# Kirkendall void yield per unit thickness of Cu₃Sn

For a Cu₃Sn layer that grows alone between Cu and Sn, with equal atomic volumes, the void volume per area divided by the layer thickness is

$$Y=\frac{f\,(D_{Cu}-D_{Sn})}{D_{Cu}/N_{Cu}+D_{Sn}/N_{Sn}},\qquad D_{Cu}\ge D_{Sn}.$$

Here $D_i$ are tracer diffusivities in the layer, $N_i$ its atom fractions, and $f$ the fraction of excess vacancies that condense into voids.

## 1. Premises and conventions

**Geometry.** Diffusion is one-dimensional. The axis $x$ points from Cu to Sn. Positions and fluxes in the layer refer to the crystal lattice of the compound.

**Phases.**
- Cu₃Sn is the only compound present. Its composition is fixed at $N_{Cu}=3/4$, $N_{Sn}=1/4$, apart from a homogeneity range narrow enough to be ignored in the atom balances.
- Cu dissolves no Sn, and Sn dissolves no Cu.
- The volume per atom is $\Omega$ in Cu, in Sn and in the compound.

**Transport.**
- Vacancies are in local equilibrium inside the layer, so their chemical potential is zero there.
- Cross terms between the Cu and Sn fluxes are set to zero.
- The ratio $D_{Cu}/D_{Sn}$ is the same throughout the layer and constant in time.
- The layer interior has no net vacancy source or sink. Vacancies are created and removed at the two interfaces.

**Voids.**
- A constant fraction $f$ of the excess vacancies reaching the Cu side condenses into voids. The rest is removed by a rigid shift of the Cu toward the layer.
- Voids do not alter the fluxes.
- The thickness $h$ counts compact compound, without voids. The void volume per area, $V$, is a length. Both start from zero.

## 2. Ratio of the two fluxes

With cross terms absent, each species moves down its own chemical potential gradient:

$$J_i=-\frac{N_iD_i}{\Omega k_BT}\frac{d\mu_i}{dx}.$$

At constant temperature and pressure, with zero vacancy potential, the Gibbs–Duhem relation reads

$$N_{Cu}\,d\mu_{Cu}+N_{Sn}\,d\mu_{Sn}=0.$$

Insert it into the Sn flux:

$$J_{Sn}=-\frac{D_{Sn}}{\Omega k_BT}\,N_{Sn}\frac{d\mu_{Sn}}{dx}=+\frac{D_{Sn}}{\Omega k_BT}\,N_{Cu}\frac{d\mu_{Cu}}{dx}.$$

The Cu flux contains the same gradient with the opposite sign. Growth requires Cu to move toward Sn, so $d\mu_{Cu}/dx<0$. Define the positive magnitudes $j_{Cu}=J_{Cu}$ and $j_{Sn}=-J_{Sn}$. Then

$$\boxed{\frac{j_{Cu}}{j_{Sn}}=\frac{D_{Cu}}{D_{Sn}}}$$

The atom fractions have cancelled: the rarer species has the steeper potential gradient, in inverse proportion to its fraction.

At fixed composition no atoms accumulate in the interior. Both fluxes are therefore uniform in $x$, and the same $j_{Cu}$ and $j_{Sn}$ apply at both interfaces.

Lattice sites are conserved in the interior, so the vacancy flux is

$$J_V=-(J_{Cu}+J_{Sn})=-(j_{Cu}-j_{Sn}).$$

For $D_{Cu}>D_{Sn}$ it is negative: vacancies flow toward the Cu side.

## 3. Growth of the layer

Choose the lattice plane that holds the original contact. Let $a$ be the compound thickness on its Cu side and $b$ that on its Sn side, so that $h=a+b$.

**Sn side.** The compound there contains $N_{Cu}b/\Omega$ Cu atoms per area. All of them crossed the chosen plane, because Sn supplies no Cu and takes up none:

$$\frac{N_{Cu}}{\Omega}\frac{db}{dt}=j_{Cu}.$$

**Cu side.** The compound there contains $N_{Sn}a/\Omega$ Sn atoms per area, and all of them crossed the plane in the opposite direction:

$$\frac{N_{Sn}}{\Omega}\frac{da}{dt}=j_{Sn}.$$

Add the two rates:

$$\frac{dh}{dt}=\Omega\left(\frac{j_{Cu}}{N_{Cu}}+\frac{j_{Sn}}{N_{Sn}}\right).$$

## 4. Volume opened at the Cu side

Cu atoms leave the Cu metal for two destinations: new compound on the Cu side, and the flux across the layer. The metal therefore loses volume per area at the rate

$$\Omega j_{Cu}+N_{Cu}\frac{da}{dt}.$$

New compound fills $da/dt$ of this. The volume left open, $E$ per area, obeys

$$\frac{dE}{dt}=\Omega j_{Cu}+N_{Cu}\frac{da}{dt}-\frac{da}{dt}
=\Omega j_{Cu}-N_{Sn}\frac{da}{dt}.$$

The Cu-side growth law replaces the last term by $\Omega j_{Sn}$:

$$\frac{dE}{dt}=\Omega\,(j_{Cu}-j_{Sn}).$$

This is $\Omega$ times the magnitude of the vacancy flux. Each excess vacancy thus carries one atomic volume. The fraction $f$ remains as voids:

$$\frac{dV}{dt}=f\,\Omega\,(j_{Cu}-j_{Sn}).$$

**Check at the Sn side.** The Sn metal loses volume at the rate $\Omega j_{Sn}+N_{Sn}\,db/dt$, while the new compound needs $db/dt$. The shortage of room is

$$\frac{db}{dt}-N_{Sn}\frac{db}{dt}-\Omega j_{Sn}=N_{Cu}\frac{db}{dt}-\Omega j_{Sn}=\Omega(j_{Cu}-j_{Sn}).$$

It equals $dE/dt$ and pushes the Sn outward. At the Cu side, the part $(1-f)E$ is closed by inward motion. The couple therefore lengthens by $E-(1-f)E=fE=V$. The solid volume is unchanged, and the added length is the void volume per area.

## 5. Void yield

Divide the void rate by the growth rate. The factor $\Omega$ cancels:

$$\frac{dV}{dh}=\frac{f\,(j_{Cu}-j_{Sn})}{j_{Cu}/N_{Cu}+j_{Sn}/N_{Sn}}.$$

Numerator and denominator are both linear in the fluxes, so the fluxes may be replaced by the diffusivities to which they are proportional:

$$\boxed{\frac{dV}{dh}=Y=\frac{f\,(D_{Cu}-D_{Sn})}{D_{Cu}/N_{Cu}+D_{Sn}/N_{Sn}}}$$

The right side is constant under the premises. Integration from $V=h=0$ gives $V=Yh$.

If all voids lie inside the thickness that is measured, that thickness is $h+V$, and the void fraction in it is

$$\frac{V}{h+V}=\frac{Y}{1+Y}.$$

## 6. Dependence on the diffusivity ratio

Let $r=D_{Cu}/D_{Sn}$. Multiply numerator and denominator by $N_{Cu}N_{Sn}/D_{Sn}$:

$$Y=f\,N_{Cu}N_{Sn}\,\frac{r-1}{N_{Sn}r+N_{Cu}}.$$

For Cu₃Sn this becomes

$$Y=\frac{3f}{4}\,\frac{r-1}{r+3}.$$

**Slope.** With $N_{Cu}+N_{Sn}=1$,

$$\frac{dY}{dr}=\frac{f\,N_{Cu}N_{Sn}}{(N_{Sn}r+N_{Cu})^2}>0\qquad(f>0).$$

**Zero.** At $r=1$ equal numbers of atoms cross in both directions, and $Y=0$.

**Ceiling.** As $r\to\infty$, $Y\to fN_{Cu}$. Since $Y$ rises steadily with $r$, it stays below this value at every finite $r$. In the limit Cu alone moves. Each thickness $h$ of compound then requires a volume $N_{Cu}h$ of Cu per area to cross the layer, and none of it is replaced by Sn.

**Half the ceiling.** Setting $Y=fN_{Cu}/2$ gives

$$2N_{Sn}(r-1)=N_{Sn}r+N_{Cu}\quad\Rightarrow\quad r=1+\frac{1}{N_{Sn}},$$

which is $r=5$ for Cu₃Sn.

The plot below shows $Y/f$ for Cu₃Sn against $r$ on a logarithmic axis, with the composition fixed at $N_{Cu}=3/4$. The yield climbs from zero at $r=1$, crosses half the ceiling at $r=5$, and then levels off toward $N_{Cu}$.

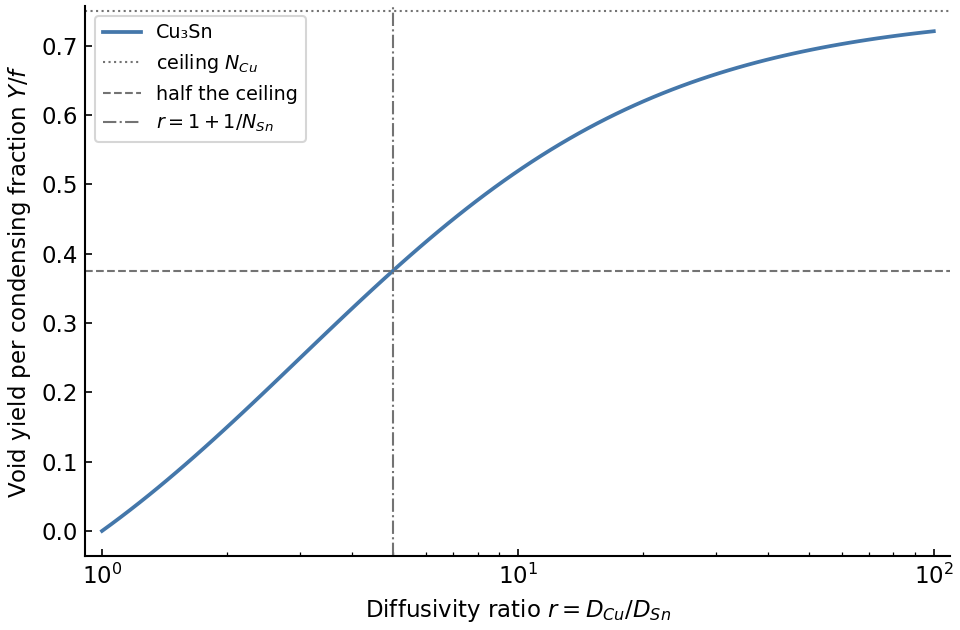

**Reversed case.** For $r<1$ the vacancies flow to the Sn side. If a fraction $f'$ condenses there, exchanging the two species gives

$$Y'=f'N_{Cu}N_{Sn}\,\frac{1-r}{N_{Sn}r+N_{Cu}},$$

with the limit $f'N_{Sn}$ as $r\to0$.

## 7. Yield from a marker position

Inert markers placed at the original contact remain on the lattice plane chosen in section 3. Let $m=b/h$ be the fraction of the layer on their Sn side. The growth laws give

$$m=\frac{r/N_{Cu}}{r/N_{Cu}+1/N_{Sn}}.$$

They also give $\Omega j_{Cu}=N_{Cu}m\,dh/dt$ and $\Omega j_{Sn}=N_{Sn}(1-m)\,dh/dt$. Substitute both into the void rate:

$$Y=f\left[N_{Cu}m-N_{Sn}(1-m)\right]=f\,(m-N_{Sn}).$$

A marker position therefore fixes $Y/f$ without separate values of the diffusivities. Vacancies flow to the Cu side when $m>N_{Sn}$, that is, when more than a quarter of the Cu₃Sn lies on the Sn side of the markers.

## 8. Time course

Two further premises fix the rate: each $D_i$ is constant, and local equilibrium at the interfaces fixes the drop $\Delta\mu_{Cu}>0$ across the layer. A uniform flux then requires a uniform gradient of magnitude $\Delta\mu_{Cu}/h$. With $g=\Delta\mu_{Cu}/k_BT$,

$$\Omega j_{Cu}=\frac{N_{Cu}D_{Cu}\,g}{h},\qquad \Omega j_{Sn}=\frac{N_{Cu}D_{Sn}\,g}{h}.$$

The growth law becomes

$$h\frac{dh}{dt}=\kappa,\qquad \kappa=N_{Cu}\,g\left(\frac{D_{Cu}}{N_{Cu}}+\frac{D_{Sn}}{N_{Sn}}\right),$$

so that

$$h=\sqrt{2\kappa t},\qquad V=Y\sqrt{2\kappa t}.$$

The driving force $g$ enters $\kappa$ but not $Y$. It changes how soon a thickness is reached, not the void volume at that thickness.

## 9. Numerical illustration

Take a model Cu₃Sn layer with an assumed ratio $D_{Cu}/D_{Sn}$ = 3, an assumed condensing fraction $f$ = 0.4, and a given compact thickness $h$ = 2000 nm.

1. **Denominator**, in units of $D_{Sn}$: $r/N_{Cu}+1/N_{Sn}$ = 8.
2. **Yield per condensing fraction:** $Y/f$ = 0.250.
3. **Yield:** $Y$ = 0.100, against a ceiling $fN_{Cu}$ = 0.300.
4. **Void volume per area:** $V=Yh$ = 200 nm.
5. **Void fraction**, if all voids lie inside the measured thickness: $Y/(1+Y)$ = 0.0909.

The markers lie at $m$ = 0.500, in the middle of the compact layer. The relation $Y=f(m-N_{Sn})$ returns the same yield.

The volume balance closes as follows. The opened volume per area is $E=V/f$ = 500 nm. Inward motion of the Cu closes 300 nm of it, and 200 nm remains as voids. These values belong to the model layer with its assumed ratio and condensing fraction.